## Capillary filling by a power-law underfill: a model with one velocity mode

A liquid with surface tension $\gamma$ and contact angle $\theta$, where $\cos\theta>0$, is drawn into the gap of height $h$ between a die and its substrate. In simple shear its stress has the magnitude $K\,|du/dy|^{n}$, with consistency $K$ and flow index $n>0$. The time to fill a length $L$ is

$$
t_L=\frac{2n+1}{n+1}\;\frac{2}{h}\;L^{(n+1)/n}\left(\frac{K}{\gamma\cos\theta}\right)^{1/n}. \tag{1}
$$

A model with two variables, the front position $X(t)$ and the amplitude $U(t)$ of one velocity mode, reproduces this law when the mode has the right shape.

### Premises

The plates are flat, parallel and free of bumps, and the flow is the same at every position along the width of the die. Behind the front the velocity $u(y,t)$ points along the die, with $-h/2<y<h/2$, and vanishes at both plates. The liquid is incompressible. Inertia, gravity, entrance losses and the local flow at the meniscus are left out. The contact angle is constant and equal on both plates. The inlet liquid and the gas ahead of the front are at the same pressure.

The liquid is a model of a fumed-silica underfill whose thixotropic structure is held fixed and which does not cure during filling. Hence $K$ and $n$ are constants, and the power law is taken to hold at every shear rate in the gap.

### The driving force

The meniscus is a circular arc of radius $h/(2\cos\theta)$, so the liquid pressure just behind it lies below the gas pressure by $2\gamma\cos\theta/h$. This drop is spread uniformly over the wetted length $X$. With $G$ the magnitude of the pressure gradient,

$$
G=\frac{2\gamma\cos\theta}{hX}. \tag{2}
$$

The force balance on a layer of liquid is

$$
G+\frac{d\tau}{dy}=0,\qquad \tau=K\left|\frac{du}{dy}\right|^{n-1}\frac{du}{dy}. \tag{3}
$$

### One mode

Let $s=2y/h$ and write

$$
u(y,t)=U(t)\,f(s),\qquad f(\pm1)=0,\qquad \int_0^1 f\,ds=1,
$$

with $f$ even in $s$. The normalisation makes $U$ the mean velocity. One amplitude needs one equation, which is obtained by multiplying (3) by $f$ and integrating over the gap. An integration by parts, with $f=0$ at the plates, gives

$$
G\int_{-h/2}^{h/2} f\,dy=\int_{-h/2}^{h/2}\tau\,\frac{df}{dy}\,dy .
$$

The left side is $Gh$. On the right, each derivative with respect to $y$ brings a factor $2/h$, so that

$$
\frac{Gh}{2}=K\left(\frac{2U}{h}\right)^{n}D,\qquad D=\int_0^1\left|\frac{df}{ds}\right|^{n+1}ds. \tag{4}
$$

The shape of the mode enters (4) only through the number $D$. Inserting (2) and solving for $U$ gives the speed of the front:

$$
\frac{dX}{dt}=U=\frac h2\left(\frac{\gamma\cos\theta}{K\,D\,X}\right)^{1/n}. \tag{5}
$$

The variables separate. Integration of $X^{1/n}\,dX$ from $0$ to $L$ yields $\frac{n}{n+1}L^{(n+1)/n}$, and therefore

$$
t_L=\frac{n}{n+1}\,D^{1/n}\;\frac{2}{h}\;L^{(n+1)/n}\left(\frac{K}{\gamma\cos\theta}\right)^{1/n}. \tag{6}
$$

Every mode thus gives the same dependence on $h$, $L$, $K$ and $\gamma\cos\theta$. The shape enters through the prefactor.

### Choosing the shape

Take the family

$$
f_m(s)=\frac{m+1}{m}\left(1-|s|^m\right),\qquad m>1 .
$$

For $0<s<1$ its slope is $-(m+1)s^{m-1}$, and

$$
D_m=\frac{(m+1)^{n+1}}{(m-1)(n+1)+1}. \tag{7}
$$

The stress of such a mode varies across the half gap as $s^{(m-1)n}$. Equation (3) requires a stress linear in $y$, so $(m-1)n=1$, or

$$
m^*=1+\frac1n .
$$

With this exponent (3) is satisfied at every $y$, and not merely after averaging with $f$. Substitution into (7) gives

$$
D_{m^*}=\left(\frac{2n+1}{n}\right)^{n},\qquad D_{m^*}^{1/n}=\frac{2n+1}{n},
$$

and (6) becomes (1). The one-mode model with $m=m^*$ is therefore an exact solution under the stated premises.

### Comparison with the general statement

The general derivation assumes no mode. By symmetry $\tau=0$ at $y=0$, so (3) integrates to $\tau=-Gy$. For $y>0$ this means $du/dy=-(Gy/K)^{1/n}$, and with no slip at the plates

$$
u(y)=\frac{n}{n+1}\left(\frac GK\right)^{1/n}\left[\left(\frac h2\right)^{(n+1)/n}-|y|^{(n+1)/n}\right].
$$

The exponent of $|y|$ is $m^*$. The mean over the gap is

$$
U=\frac{n}{2n+1}\left(\frac GK\right)^{1/n}\left(\frac h2\right)^{(n+1)/n}
=\frac{n}{2n+1}\,\frac h2\left(\frac{\gamma\cos\theta}{KX}\right)^{1/n}, \tag{8}
$$

where the second form uses (2). This equals (5) with $D=D_{m^*}$, so the two routes agree at every front position.

A mode of another shape cannot give a shorter time. Integration by parts and Hölder's inequality, with exponents $n+1$ and $(n+1)/n$, give for every admissible $f$

$$
1=\int_0^1 f\,ds=-\int_0^1 s\,\frac{df}{ds}\,ds
\le D^{1/(n+1)}\left(\int_0^1 s^{(n+1)/n}ds\right)^{n/(n+1)}
= D^{1/(n+1)}\left(\frac{n}{2n+1}\right)^{n/(n+1)} .
$$

Hence $D\ge\left(\frac{2n+1}{n}\right)^n$. Equality requires $|df/ds|\propto s^{1/n}$, which is the slope of $f_{m^*}$. Law (1) is the lower bound of all one-mode times (6).

The plot below shows the time (6) for the modes $f_m$, divided by the time (1) at the same $h$, $L$, $K$ and $\gamma\cos\theta$, for three flow indices. Each curve touches the bound only at its own $m^*=1+1/n$, which moves to larger $m$ as $n$ falls, and rises on both sides of it.

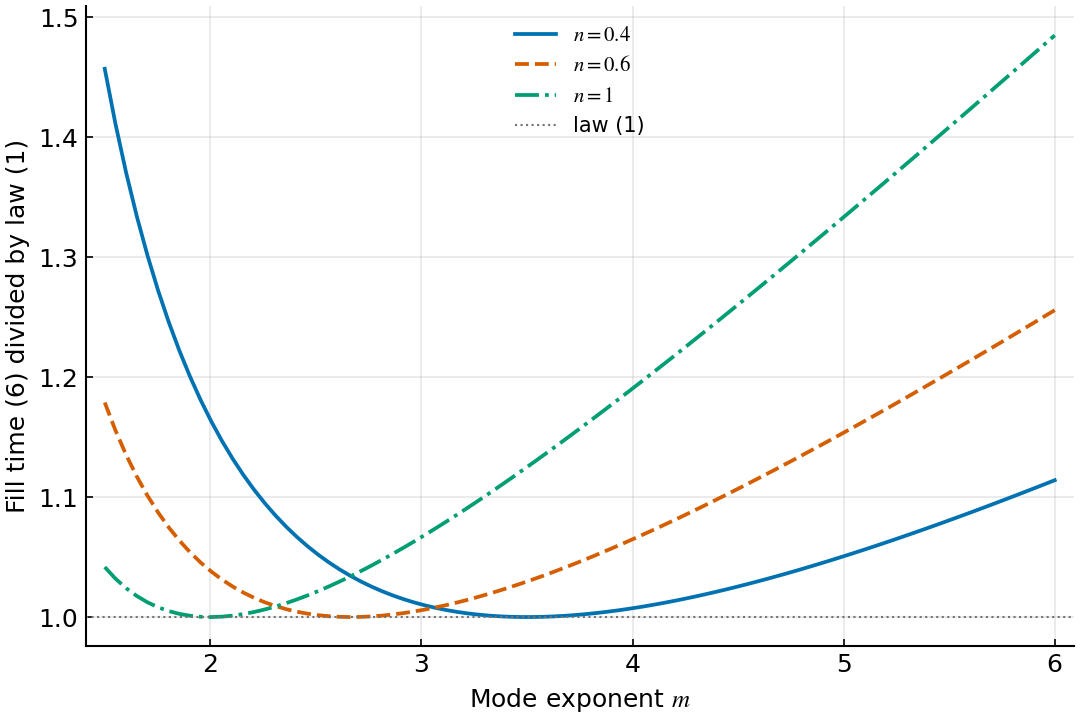

### Numbers for a die

The die length is $L=$ 5 mm and the flow index is $n=$ 0.6. The remaining parameters are assumed: a gap $h=$ 0.05 mm, a surface tension $\gamma=$ 0.03 N/m and $\cos\theta=$ 0.9. The consistency is fixed through an assumed viscosity $\eta_1=$ 5 Pa s at an assumed reference shear rate $r_1=$ 1 s⁻¹:

$$
K=\eta_1 r_1^{\,1-n}.
$$

This form removes fractional powers of units from (1):

$$
t_L=\frac{2n+1}{n+1}\,\frac{2}{h}\,\frac{L}{r_1}\,A^{1/n},\qquad A=\frac{\eta_1 r_1L}{\gamma\cos\theta}. \tag{9}
$$

Here $A=$ 0.926, and the fill time of the model is 242 s. Three members of the family $f_m$ compare as follows.

| Mode exponent $m$ | $D_m$ | $D_m^{1/n}$ | Fill time (s) |
|---|---|---|---|
| 2 (parabola) | 2.231 | 3.808 | 251.2 |
| $1+1/n=$ 2.67 | 2.181 | 3.667 | 241.9 |
| 4 | 2.264 | 3.904 | 257.6 |

The parabola is the solution for $n=1$. Used at $n=$ 0.6, it overestimates the time by 3.9 per cent.

The motion of the front follows from (6) with $L$ replaced by $X$:

$$
X(t)=L\left(\frac{t}{t_L}\right)^{n/(n+1)} .
$$

The shear rate at the plates is $(\gamma\cos\theta/KX)^{1/n}$, because the wall stress $Gh/2$ equals $\gamma\cos\theta/X$. The gap height cancels from both.

| $X/L$ | Time (s) | Mean velocity (mm/s) | Wall shear rate (s⁻¹) |
|---|---|---|---|
| 0.25 | 6.00 | 0.0781 | 11.5 |
| 0.5 | 38.1 | 0.0246 | 3.61 |
| 1 | 242 | 0.00775 | 1.14 |

### The Newtonian limit and a crossover length

At $n=1$ the consistency is the viscosity $\eta$, and (1) reduces to the Washburn time for a flat gap,

$$
t_L=\frac{3\eta L^2}{h\gamma\cos\theta}.
$$

Let a Newtonian liquid have the viscosity $\eta_1$ and the same $\gamma$ and $\theta$ as the model underfill. Its fill time is 278 s. Dividing (9) by the Washburn time with $\eta=\eta_1$ gives

$$
\frac{t_{\text{power law}}}{t_{\text{Newton}}}=\frac{2(2n+1)}{3(n+1)}\,A^{(1-n)/n}.
$$

For $n<1$ this ratio grows with $L$. It reaches unity at the length

$$
L_c=\frac{\gamma\cos\theta}{\eta_1r_1}\left[\frac{3(n+1)}{2(2n+1)}\right]^{n/(1-n)},
$$

which is 6.15 mm here. The die is shorter than $L_c$, so the shear-thinning liquid fills it sooner. Since the power-law time grows as $L^{(n+1)/n}$ and the Newtonian time as $L^2$, doubling the die length multiplies the former by 6.35 and quadruples the latter. The times become 1540 s and 1110 s, and the order is reversed. Which liquid fills faster thus depends on the die length as well as on the two flow laws. The gap height does not affect the order, since both times are proportional to $1/h$.